# Slow-wave velocity of a metal–insulator–semiconductor line

A wide strip lies on an oxide of thickness $d_{ox}$, the oxide lies on silicon of thickness $d_s$, and a metal plate closes the stack from below. If the silicon screens the electric field but lets the magnetic field through, the phase velocity is

$$v=\frac{c}{\sqrt{\varepsilon_{r,ox}\,(1+d_s/d_{ox})}} .$$

The comments below supply the steps between Maxwell's equations and the formula.

## Comment 1, the premises

The derivation rests on the following premises.

- Both plates are perfect conductors, and the fields do not depend on the coordinate $x$ across the strip.
- The oxide is lossless, with permittivity $\varepsilon_{ox}=\varepsilon_0\varepsilon_{r,ox}$.
- The silicon is homogeneous and ohmic up to the oxide, with permittivity $\varepsilon_s=\varepsilon_0\varepsilon_{r,s}$ and conductivity $\sigma$.
- Both layers have the permeability $\mu_0$.

The coordinate $y$ points upwards. Silicon fills $0<y<d_s$, oxide fills $d_s<y<h$, and $h=d_s+d_{ox}$. The wave runs along $z$, and every field carries the factor $e^{j(\omega t-kz)}$ with $k=\beta-j\alpha$. Then $v=\omega/\beta$ is the phase velocity, and a positive $\alpha$ means decay towards positive $z$.

With this time factor, conduction and displacement current in the silicon add up to $j\omega\hat\varepsilon_s\mathbf E$, where

$$\hat\varepsilon_s=\varepsilon_s-\frac{j\sigma}{\omega}.$$

One set of equations therefore serves both layers, with $\varepsilon=\hat\varepsilon_s$ below the interface and $\varepsilon=\varepsilon_{ox}$ above it.

## Comment 2, the mode and its dispersion relation

Take a magnetic field with the single component $H_x=H(y)$. The curl equation $\nabla\times\mathbf H=j\omega\varepsilon\mathbf E$ then gives

$$E_y=-\frac{k}{\omega\varepsilon}H,\qquad E_z=\frac{j}{\omega\varepsilon}\frac{dH}{dy}.$$

The $x$ component of $\nabla\times\mathbf E=-j\omega\mu_0\mathbf H$ reads

$$\frac{dE_z}{dy}+jkE_y=-j\omega\mu_0H. \tag{1}$$

Inserting the two electric components gives, within each layer,

$$\frac{d^2H}{dy^2}=\kappa^2H,\qquad \kappa^2=k^2-\omega^2\mu_0\varepsilon .$$

The tangential field $E_z$ vanishes on the plates, so $dH/dy=0$ at $y=0$ and at $y=h$. This leaves

$$H=A\cosh(\kappa_sy)\ \text{in silicon},\qquad H=B\cosh[\kappa_{ox}(h-y)]\ \text{in oxide}.$$

At the interface $H$ is continuous, because a finite conductivity carries no surface current. $E_z$ is continuous too, so $(1/\varepsilon)\,dH/dy$ is continuous. Dividing the second condition by the first, for a mode with $H\neq0$ at the interface, yields

$$\frac{\kappa_s}{\hat\varepsilon_s}\tanh(\kappa_sd_s)+\frac{\kappa_{ox}}{\varepsilon_{ox}}\tanh(\kappa_{ox}d_{ox})=0. \tag{2}$$

## Comment 3, from the dispersion relation to the velocity

Equation (2) hides $k$ inside two hyperbolic tangents. Define $T(u)=\tanh(u)/u$ with $T(0)=1$, and write $T_s=T(\kappa_sd_s)$ and $T_{ox}=T(\kappa_{ox}d_{ox})$. Each term of (2) becomes $\kappa^2dT/\varepsilon=(k^2/\varepsilon-\omega^2\mu_0)\,dT$. Collecting the terms with $k^2$ gives, without approximation,

$$k^2=\omega^2\mu_0\,\frac{d_sT_s+d_{ox}T_{ox}}{d_sT_s/\hat\varepsilon_s+d_{ox}T_{ox}/\varepsilon_{ox}}. \tag{3}$$

The right side still contains $k$, through $T_s$ and $T_{ox}$. When both arguments $\kappa d$ tend to zero, both factors tend to 1 and the equation becomes explicit:

$$k^2=\omega^2\mu_0\,\frac{d_s+d_{ox}}{d_s/\hat\varepsilon_s+d_{ox}/\varepsilon_{ox}}. \tag{4}$$

The numerator counts the full height, because the magnetic field fills both layers. The denominator counts each layer in proportion to its share of the voltage.

If now $|\hat\varepsilon_s|/d_s$ is large compared with $\varepsilon_{ox}/d_{ox}$, the silicon term drops out of the denominator and stays in the numerator:

$$k_0^2=\omega^2\mu_0\varepsilon_{ox}\,\frac{d_{ox}+d_s}{d_{ox}}. \tag{5}$$

With $c^2=1/(\mu_0\varepsilon_0)$, the ratio $\omega/k_0$ is the velocity stated at the top. Comment 6 shows that the two limits, which pull $\sigma$ in opposite directions, can be taken together.

## Comment 4, inductance and capacitance per length

The same result follows from two line constants. Let the strip have width $w$. For a uniform $H$, the current is $I=wH$ in magnitude and the flux per length is $\mu_0hH$. The inductance per length is therefore

$$L'=\frac{\mu_0(d_s+d_{ox})}{w}.$$

If the voltage falls across the oxide, the capacitance per length is

$$C'=\frac{\varepsilon_{ox}w}{d_{ox}}.$$

The product $L'C'$ equals $k_0^2/\omega^2$ from (5), and the width cancels.

The link to the field equations is the integral of (1) from plate to plate. The term $dE_z/dy$ integrates to zero because $E_z$ vanishes at both ends. What remains is $k\int E_y\,dy=-\omega\mu_0\int H\,dy$, the telegrapher's equation for the voltage. Inserting $E_y=-kH/(\omega\varepsilon)$ with uniform $H$ reproduces (4).

## Comment 5, screening of the electric field

Since $H$ is continuous, $E_y=-kH/(\omega\varepsilon)$ implies $\hat\varepsilon_sE_{y,s}=\varepsilon_{ox}E_{y,ox}$ at the interface. For uniform $H$, the ratio of the silicon voltage to the oxide voltage is

$$\frac{E_{y,s}d_s}{E_{y,ox}d_{ox}}=\frac{\varepsilon_{ox}d_s}{\hat\varepsilon_sd_{ox}}=\frac{ja}{1+jas},$$

$$a=\frac{\omega\varepsilon_{ox}d_s}{\sigma d_{ox}},\qquad s=\frac{\varepsilon_sd_{ox}}{\varepsilon_{ox}d_s}.$$

The number $a$ is $\omega$ times a charging time: the silicon resistance for unit area, $d_s/\sigma$, multiplied by the oxide capacitance for unit area, $\varepsilon_{ox}/d_{ox}$. The silicon voltage is therefore small against the oxide voltage when $a\ll1$. This condition differs from the condition $\omega\varepsilon_s/\sigma\ll1$ for conduction to exceed displacement current inside the silicon. The two are related by $\omega\varepsilon_s/\sigma=as$.

The screening charge at the interface has the surface density $q_s=\varepsilon_{ox}E_{y,ox}-\varepsilon_sE_{y,s}$. The continuity of $\hat\varepsilon E_y$ turns this into $j\omega q_s=\sigma E_{y,s}$. The charge thus arrives at the interface by vertical conduction.

## Comment 6, transparency to the magnetic field

The magnetic field in the silicon follows $\cosh(\kappa_sy)$, so it is uniform when $|\kappa_sd_s|\ll1$. The part of $\kappa_s^2d_s^2$ that comes from conduction is $jb$, with

$$b=\omega\mu_0\sigma d_s^2=2\left(\frac{d_s}{\delta}\right)^2,\qquad \delta=\sqrt{\frac{2}{\omega\mu_0\sigma}} .$$

Magnetic transparency therefore asks for a silicon layer thin against the skin depth $\delta$. It needs a small $\sigma$, whereas screening needs a large one. Their product settles whether both can be had:

$$ab=\frac{\omega^2\mu_0\varepsilon_{ox}d_s^3}{d_{ox}}.$$

The conductivity has cancelled. The condition $a<1$ sets a lower end for $\sigma$, the condition $b<1$ sets an upper end, and the upper end divided by the lower one is $1/(ab)$. Lowering the frequency widens this window as $1/\omega^2$.

It remains to show that (3) has a root near (5). Put $k^2=qk_0^2$ and $t=d_{ox}/d_s$. Substituting the definitions gives

$$\kappa_s^2d_s^2=jb+ab\,[(1+t)q-s],$$

$$\kappa_{ox}^2d_{ox}^2=ab\,t^2[(1+t)q-t],$$

and (3) becomes

$$q=G(q),\qquad G=\frac{(tT_{ox}+T_s)/(1+t)}{T_{ox}+T_s\,ja/(1+jas)}. \tag{6}$$

$T(u)$ is even in $u$, hence analytic in $u^2$ near zero. So $G$ is analytic in $q$, $a$ and $b$ near $a=b=0$. At $a=b=0$ it equals 1 for every $q$. The derivative of $q-G$ with respect to $q$ is then 1, and the implicit function theorem gives one root near $q=1$ for small $a$ and $b$, at fixed $t$ and $s$. This root tends to 1 when $a$ and $b$ tend to zero together, in any proportion.

## Comment 7, velocity and attenuation to first order

From $T(u)=1-u^2/3+\dots$ and the expressions above, $T_s=1-jb/3$ to first order, while $T_{ox}$ differs from 1 in second order. Equation (6) then gives

$$q=1-j\left[a+\frac{b}{3(1+t)}\right]+\text{second order}.$$

The first-order term is imaginary. Taking the square root with positive real part, one finds

$$\beta=k_0\,[1+\text{second order}],\qquad \alpha=\frac{k_0}{2}\left[a+\frac{b}{3(1+t)}\right]+\text{higher order}. \tag{7}$$

Imperfect screening and imperfect transparency thus appear first as attenuation, and change the velocity in the next order.

A power balance confirms both terms. To leading order the power per width flows in the oxide:

$$P=\frac12\,\frac{k_0d_{ox}}{\omega\varepsilon_{ox}}|H|^2.$$

The silicon dissipates in two ways.

1. The vertical charging current meets the field $|E_y|=k_0|H|/\sigma$. It costs $\tfrac12k_0^2|H|^2d_s/\sigma$ for unit area of the line.
2. The changing magnetic field induces $|E_z|=\omega\mu_0|H|y$, which is zero at the lower plate. It costs $\tfrac12\sigma\omega^2\mu_0^2|H|^2\int_0^{d_s}y^2\,dy$, and the integral supplies the factor 1/3.

Dividing the sum by $2P$ returns $\alpha$ of (7).

The first loss falls as $1/\sigma$ and the second grows as $\sigma$, while $k_0$ does not contain $\sigma$. The sum in (7) is smallest where the two terms are equal, at

$$\sigma_m=\sqrt{\frac{3\varepsilon_{ox}(d_s+d_{ox})}{\mu_0d_{ox}d_s^2}} . \tag{8}$$

The frequency has cancelled, so within (7) the same conductivity gives the smallest attenuation at each frequency for which $a$ and $b$ are small.

## Comment 8, comparison with the velocities in the two materials

The wave on the line is slower than a wave in the oxide without further condition, and slower than a wave in the silicon under one condition. Let the comparison velocities be those of plane waves in lossless media, $c/\sqrt{\varepsilon_{r,ox}}$ and $c/\sqrt{\varepsilon_{r,s}}$. The factor $1+d_s/d_{ox}$ exceeds 1, so $v$ lies below the first. It lies below the second when

$$\frac{d_s}{d_{ox}}>\frac{\varepsilon_{r,s}}{\varepsilon_{r,ox}}-1. \tag{9}$$

Equation (4) also shows why a mixture of two media can be slower than both. Its effective permittivity $k^2/(\omega^2\mu_0)$ is a harmonic mean, weighted by thickness. For two real positive permittivities such a mean lies between them, and so does the velocity between the two material velocities. Conduction removes this bound: the silicon enters the mean with $\hat\varepsilon_s$, whose magnitude grows with $\sigma/\omega$. In the slow-wave limit the mean is $\varepsilon_{ox}h/d_{ox}$, in which $\varepsilon_s$ no longer appears.

The energy picture agrees. The electric energy sits in the height $d_{ox}$, and the magnetic energy sits in the height $h$. For equal electric and magnetic energies per length,

$$\varepsilon_{ox}|E_y|^2d_{ox}=\mu_0|H|^2h .$$

Inserting $|E_y|=k_0|H|/(\omega\varepsilon_{ox})$ gives (5) once more.

## Comment 9, a line with numbers

Take 1 µm of oxide on 250 µm of silicon with a resistivity of 0.5 Ω cm, at 100 MHz and 300 K. The oxide is a model layer with an assumed relative permittivity of 3.9. For silicon, the compiled static dielectric constant is 11.7 (Ioffe Institute). The results belong to this model line, with the premises of Comment 1.

First the two conditions:

| Quantity | Value |
|---|---|
| screening parameter $a$ | 0.0271 |
| transparency parameter $b$ | 0.00987 |
| skin depth $\delta$ in silicon | 3.56 mm |
| resistivity at which $a=1$ | 18.4 Ω cm |
| resistivity at which $b=1$ | 0.00493 Ω cm |

Both parameters are below one tenth, so the chosen resistivity lies inside the window. Condition (9) asks for more than 2 µm of silicon, and the line meets it.

The velocity formula gives

$$v=\frac{c}{\sqrt{\varepsilon_{r,ox}(1+d_s/d_{ox})}}$$

= **9582 km/s**, which is $c$ divided by 31.3. The plane-wave velocities for comparison are 1.518 × 10⁵ km/s for the oxide permittivity and 8.765 × 10⁴ km/s for the silicon permittivity. The wavelength on the line is $v/f$ = 9.58 cm.

Iterating (6) from $q=1$ gives a root that also satisfies (2). Its phase velocity is 9586 km/s, within one part in a thousand of the formula.

Equation (7) gives $\alpha$ = 0.997 m⁻¹. The loss in decibels for a length $\ell$ is $20\,\alpha\ell/\ln 10$, which is 0.0866 dB for one centimetre. The root of (2) gives $\alpha$ = 0.996 m⁻¹. By (8), the attenuation (7) of this stack would be smallest at a resistivity of 0.174 Ω cm.

The two loss terms of (7) cross at the resistivity where their sum is smallest. They are plotted against the resistivity of the silicon at 100 MHz, with the thicknesses and permittivities of the model line held fixed. At the chosen 0.5 Ω cm, to the right of the minimum, the vertical charging current causes most of the attenuation.

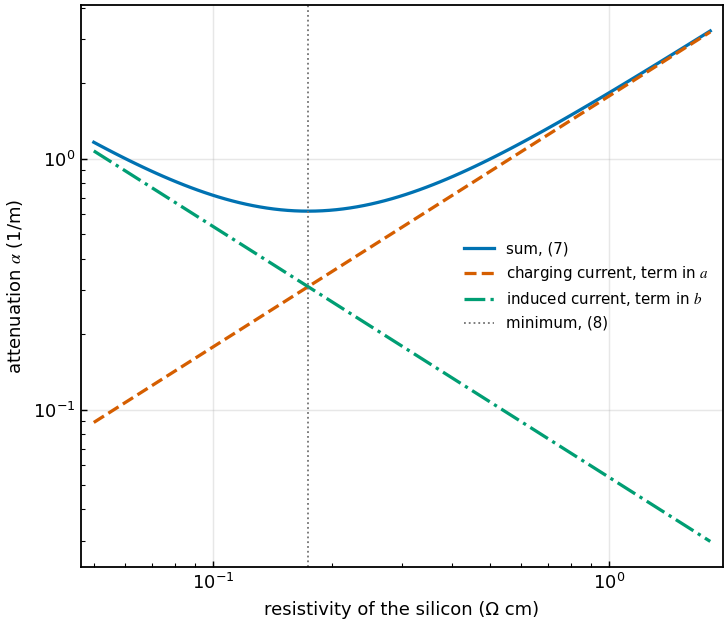

